# Measuring electron localisation with an absorption spectrum

Consider independent electrons of charge $-e$ at zero temperature in a $d$-dimensional crystal. Filled bands $v$ are separated from empty bands $c$ at every wavevector $\mathbf k$. Band labels include spin, which is conserved; spin apart, bands are degenerate at most on a set of zero measure. There are $n$ electrons per unit volume (per unit length if $d=1$).

The field points along $x$, and $\partial$ means $\partial/\partial k_x$. The cell-periodic states obey $H(\mathbf k)|u_m\rangle=E_m|u_m\rangle$ with $\langle u_m|u_m\rangle=1$, and the velocity operator is $\hat v=\partial H/\hbar$. Write $\omega_{cv}=(E_c-E_v)/\hbar$.

At each **Predict**, cover the lines below it and commit to an answer.

## Problem 1: From transition rate to conductivity

A uniform field $\mathcal E_0\cos\omega t$ with $\omega>0$ drives the crystal. Find $\mathrm{Re}\,\sigma_{xx}(\omega)$ from the absorbed power.

**Solution.** Take the vector potential $A=-(\mathcal E_0/\omega)\sin\omega t$, so that $-\dot A$ is the field. It shifts $k_x$ to $k_x+eA/\hbar$, and to first order the perturbation is $eA\hat v$. This operator is diagonal in $\mathbf k$, so transitions are vertical.

**Predict:** which power of $\omega$ will the transition rate carry in front of $|\langle u_c|\hat v|u_v\rangle|^2$?

The absorbing half of the sine has the matrix element $e\mathcal E_0|v_{cv}|/(2\omega)$, where $v_{cv}=\langle u_c|\hat v|u_v\rangle$. Fermi's golden rule therefore gives the rate

$$
\Gamma_{cv}=\frac{2\pi}{\hbar}\,\frac{e^2\mathcal E_0^2|v_{cv}|^2}{4\omega^2}\,\delta(E_c-E_v-\hbar\omega),
$$

with the power $\omega^{-2}$. Each transition absorbs $\hbar\omega$, and the mean absorbed power density is $\tfrac12\mathrm{Re}\,\sigma_{xx}\,\mathcal E_0^2$. Equating the two and using $\delta(\hbar x)=\delta(x)/\hbar$ gives

$$
\mathrm{Re}\,\sigma_{xx}(\omega)=\frac{\pi e^2}{\hbar\omega}\int\!\frac{d^dk}{(2\pi)^d}\sum_{c,v}|v_{cv}|^2\,\delta(\omega-\omega_{cv}).\tag{1}
$$

## Problem 2: One division reveals geometry

Show that the integral of $\mathrm{Re}\,\sigma_{xx}/\omega$ depends on the filled states and contains no band energies explicitly.

**Solution.** Differentiate $H|u_v\rangle=E_v|u_v\rangle$ and project on $\langle u_c|$:

$$
\langle u_c|\partial H|u_v\rangle=(E_v-E_c)\langle u_c|\partial u_v\rangle .
$$

Hence $|v_{cv}|^2=\omega_{cv}^2\,|\langle u_c|\partial u_v\rangle|^2$.

**Predict:** equation (1) already has one factor $1/\omega$. What remains after dividing by $\omega$ once more and integrating?

The delta function turns $1/\omega^2$ into $1/\omega_{cv}^2$, which cancels the energies in $|v_{cv}|^2$. What remains is the quantum metric of the filled states,

$$
g_{xx}(\mathbf k)=\sum_{c,v}|\langle u_c|\partial u_v\rangle|^2=\tfrac12\mathrm{Tr}\,(\partial P)^2,\qquad P=\sum_v|u_v\rangle\langle u_v| .
$$

The second form follows because $P^2=P$ makes the filled-filled and empty-empty blocks of $\partial P$ vanish, while $\langle u_c|\partial P|u_v\rangle=\langle u_c|\partial u_v\rangle$. It shows that phase choices for the $u_v$ drop out. Defining the localisation length $\ell_x$ by $n\ell_x^2=\int d^dk\,g_{xx}/(2\pi)^d$, we obtain the Souza–Wilkens–Martin sum rule for band insulators:

$$
\boxed{\int_0^\infty\!\frac{d\omega}{\omega}\,\mathrm{Re}\,\sigma_{xx}(\omega)=\frac{\pi e^2}{\hbar}\int\!\frac{d^dk}{(2\pi)^d}\,g_{xx}(\mathbf k)=\frac{\pi e^2}{\hbar}\,n\ell_x^2}\tag{2}
$$

## Problem 3: A gap limits the length

Let $E_g$ be the smallest vertical energy difference $E_c-E_v$. Bound $\ell_x^2$ from above.

**Solution.** First find the total absorption weight. Second-order perturbation theory in $k_x$ gives

$$
\partial^2E_v=\langle u_v|\partial^2H|u_v\rangle+2\sum_{m\ne v}\frac{|\langle u_m|\partial H|u_v\rangle|^2}{E_v-E_m}.
$$

**Predict:** what happens to terms with $m$ filled when you sum over all filled $v$?

They cancel in pairs, since exchanging $m$ and $v$ reverses the denominator. The sum of the filled energies is smooth and periodic in $\mathbf k$, so its second derivative integrates to zero over the Brillouin zone. With (1), this leaves

$$
\int_0^\infty\! d\omega\,\mathrm{Re}\,\sigma_{xx}=\frac{\pi ne^2}{2m_*},\qquad
\frac{\hbar^2}{m_*}=\frac1n\int\!\frac{d^dk}{(2\pi)^d}\sum_v\langle u_v|\partial^2H|u_v\rangle .\tag{3}
$$

For $H=(\mathbf p+\hbar\mathbf k)^2/2m+U(\mathbf r)$, with electron mass $m$ and a local potential, $\partial^2H=\hbar^2/m$. Then $m_*=m$, and (3) is the usual f-sum rule.

There is no absorption below $\hbar\omega=E_g$, so $1/\omega\le\hbar/E_g$ wherever $\mathrm{Re}\,\sigma_{xx}$ has weight. Since $\mathrm{Re}\,\sigma_{xx}\ge0$, equations (2) and (3) give

$$
\boxed{\ell_x^2\le\frac{\hbar^2}{2m_*E_g}},\qquad\text{and}\quad \ell_x^2\le\frac{\hbar^2}{2mE_g}\ \text{ when } \partial^2H=\hbar^2/m.\tag{4}
$$

Equality requires all the weight to lie at $E_g$.

## Problem 4: The metric of a dimerised chain

An SSH chain has equally spaced sites $a/2$ apart, one orbital per site, and alternating hoppings $t(1+\delta)$ and $t(1-\delta)$, with $t>0$ and $0<\delta\le1$. The position operator is diagonal in the sites. The lower band is filled for both spins, so $n=2/a$. Find $\ell_x$.

**Solution.** Put the site positions into the Bloch phases, as $\hat v=\partial H/\hbar$ requires, and let $\theta=ka/2$. For each spin,

$$
H=\begin{pmatrix}0&h\\h^*&0\end{pmatrix},\qquad h=2t(\cos\theta+i\delta\sin\theta)=Ee^{i\varphi},
$$

where $E=2t\sqrt D$ and $D=\cos^2\theta+\delta^2\sin^2\theta$. The bands are $\pm E$, and the gap, reached at $\theta=\pi/2$, is $E_g=4t\delta$.

The states are $(1,\pm e^{-i\varphi})^{T}/\sqrt2$, so $|\langle u_+|\partial u_-\rangle|=|\partial\varphi|/2$. From $\tan\varphi=\delta\tan\theta$ follows $\partial\varphi=a\delta/(2D)$. Each spin therefore contributes

$$
|\langle u_+|\partial u_-\rangle|^2=\frac{a^2\delta^2}{16D^2}.
$$

**Predict:** at the zone boundary this grows as $\delta^{-2}$ when $\delta\to0$. Does its zone average grow equally fast?

To average, start from $\int_0^{\pi/2}d\theta/(\alpha\cos^2\theta+\beta\sin^2\theta)=\pi/(2\sqrt{\alpha\beta})$. Applying $-(\partial_\alpha+\partial_\beta)$ and setting $\alpha=1$, $\beta=\delta^2$ yields $\int_0^{\pi/2}d\theta/D^2=\pi(1+\delta^2)/(4\delta^3)$. The spin factor cancels against $n$, and

$$
\ell_x^2=\frac2\pi\int_0^{\pi/2}\!\frac{a^2\delta^2}{16D^2}\,d\theta=\frac{a^2(1+\delta^2)}{32\,\delta}.\tag{5}
$$

The average grows as $\delta^{-1}$, more slowly than the peak. At $\delta=1$ the chain splits into separate dimers and $\ell_x=a/4$. That is the position spread of an electron shared equally by two sites $a/2$ apart.

## Problem 5: Read the same length from the spectrum

Find $\mathrm{Re}\,\sigma_{xx}(\omega)$ of the chain for $\delta<1$ and recover (5) from it.

**Solution.** Let $y=\hbar\omega/4t$. A transition at $\theta$ has $y=\sqrt D$, which runs from $\delta$ to 1. Moreover, $|dy/d\theta|=\sqrt{(y^2-\delta^2)(1-y^2)}/y$. Inserting these in (1), with both spins, gives

$$
\mathrm{Re}\,\sigma_{xx}=\frac{e^2a}{4\hbar}\,\frac{\delta^2}{y^2\sqrt{(y^2-\delta^2)(1-y^2)}},\qquad \delta<y<1,
$$

and zero for other positive $y$.

**Predict:** at fixed $y$ this falls as $\delta^2$. Where must the absorption weight go as the gap closes?

It gathers near the threshold, as the division by $\omega$ makes visible. With $w=1/y^2$,

$$
\int_0^\infty\!\frac{d\omega}{\omega}\mathrm{Re}\,\sigma_{xx}=\frac{e^2a\delta}{8\hbar}\int_1^{1/\delta^2}\!\frac{w\,dw}{\sqrt{(\delta^{-2}-w)(w-1)}} .
$$

The weight $1/\sqrt{(\delta^{-2}-w)(w-1)}$ is symmetric about the midpoint and integrates to $\pi$, so the last integral is $\pi(1+\delta^{-2})/2$. The result is $\pi e^2a(1+\delta^2)/(16\hbar\delta)$. Dividing by $\pi e^2n/\hbar$ with $n=2/a$ reproduces (5).

## Problem 6: Close the gap

Compare $\ell_x^2$ with its bound as $\delta\to0$. Evaluate a model chain with assumed $a=4$ Å and $t=2.5$ eV, for assumed dimerisations $\delta=0.5$, $0.1$ and $0.01$.

**Solution.** **Predict:** may you put the electron mass $m$ into the bound?

Differentiating the Hamiltonian of Problem 4 twice gives $\partial^2H=-(a^2/4)H$, which is not $\hbar^2/m$. The premise for using $m$ is missing, so we need $m_*$. In the filled band $\langle u_-|\partial^2H|u_-\rangle=a^2E/4$, and (3) gives

$$
\frac{\hbar^2}{m_*}=\frac{a^2}{4}\,\frac2\pi\int_0^{\pi/2}\!E\,d\theta=\frac{a^2t}{\pi}\,\mathcal K(\delta),\qquad
\mathcal K(\delta)=\int_0^{\pi/2}\!\sqrt{\cos^2\theta+\delta^2\sin^2\theta}\;d\theta .
$$

The bound and the fraction of it that the chain reaches are

$$
\frac{\hbar^2}{2m_*E_g}=\frac{a^2\mathcal K(\delta)}{8\pi\delta},\qquad
R=\frac{2m_*E_g\,\ell_x^2}{\hbar^2}=\frac{\pi(1+\delta^2)}{4\,\mathcal K(\delta)} .
$$

At $\delta=1$ both bands are flat, $\mathcal K=\pi/2$ and $R=1$: all absorption sits at the gap, the equality case of (4).

**Predict:** both lengths diverge as $\delta\to0$. Does $R$ tend to 0, to 1, or to a value between?

Since $\mathcal K(0)=\int_0^{\pi/2}\cos\theta\,d\theta=1$,

$$
\boxed{\ell_x^2\simeq\frac{a^2t}{8E_g},\qquad R\to\frac\pi4\qquad(\delta\to0)}
$$

The localisation length diverges as $E_g^{-1/2}$, and its square keeps a finite fraction of the bound. For the model chain:

| $\delta$ | $E_g$ (eV) | $\ell_x$ (Å) | $\hbar/\sqrt{2m_*E_g}$ (Å) | $R$ |
|---|---|---|---|---|
| 0.5 | 5.00 | 1.12 | 1.24 | 0.811 |
| 0.1 | 1.00 | 2.25 | 2.54 | 0.781 |
| 0.01 | 0.100 | 7.07 | 7.98 | 0.785 |

Now test the tempting shortcut. At $\delta=0.01$ the model has $m_*/m=0.598$, and $\ell_x^2$ is 1.31 times $\hbar^2/(2mE_g)$. The chain thus exceeds the bound written with $m$ while obeying the one written with $m_*$. The sum rule (2) carries over to the lattice model unchanged; the bound carries over with the mass that the model's own f-sum rule supplies.

Replacing $m$ by $m_*$ in the bound is the step illustrated here: the ratio of $\ell_x^2$ to each version of the bound is plotted against $\delta$, with $a=4$ Å and $t=2.5$ eV held fixed. With $m$ the ratio lies above 1 over the whole range shown. With $m_*$ it stays below 1 and reaches equality only at $\delta=1$, where the bands are flat.

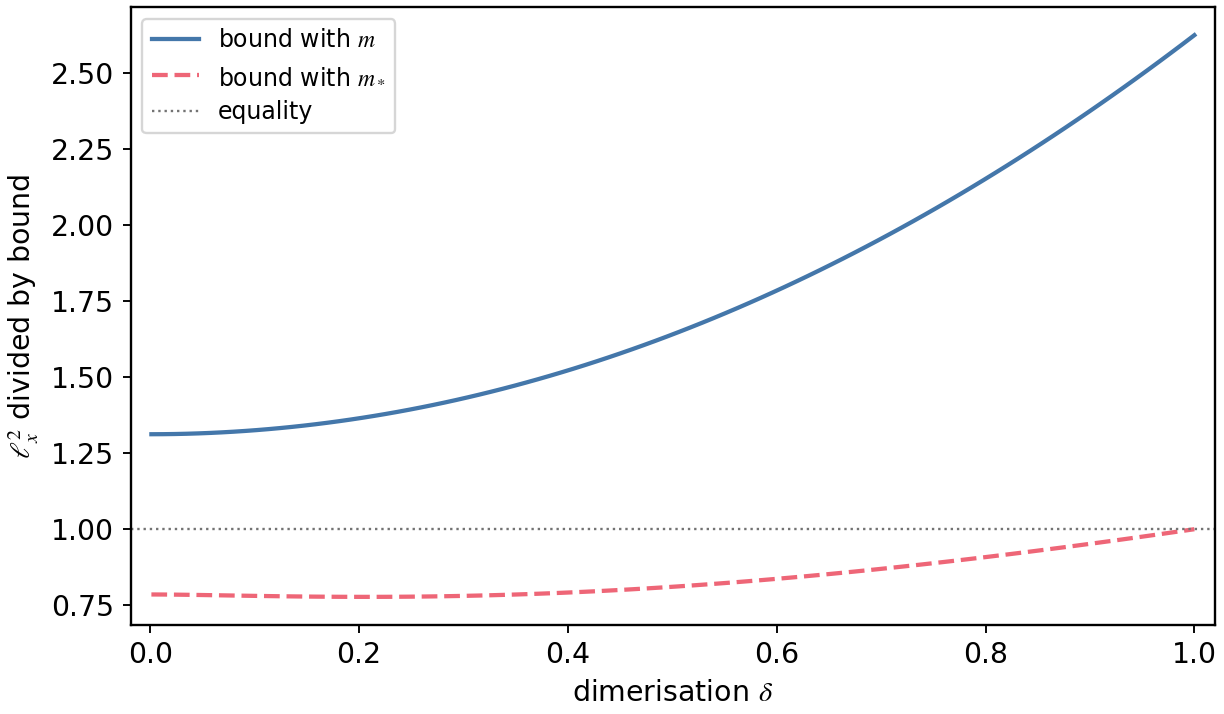

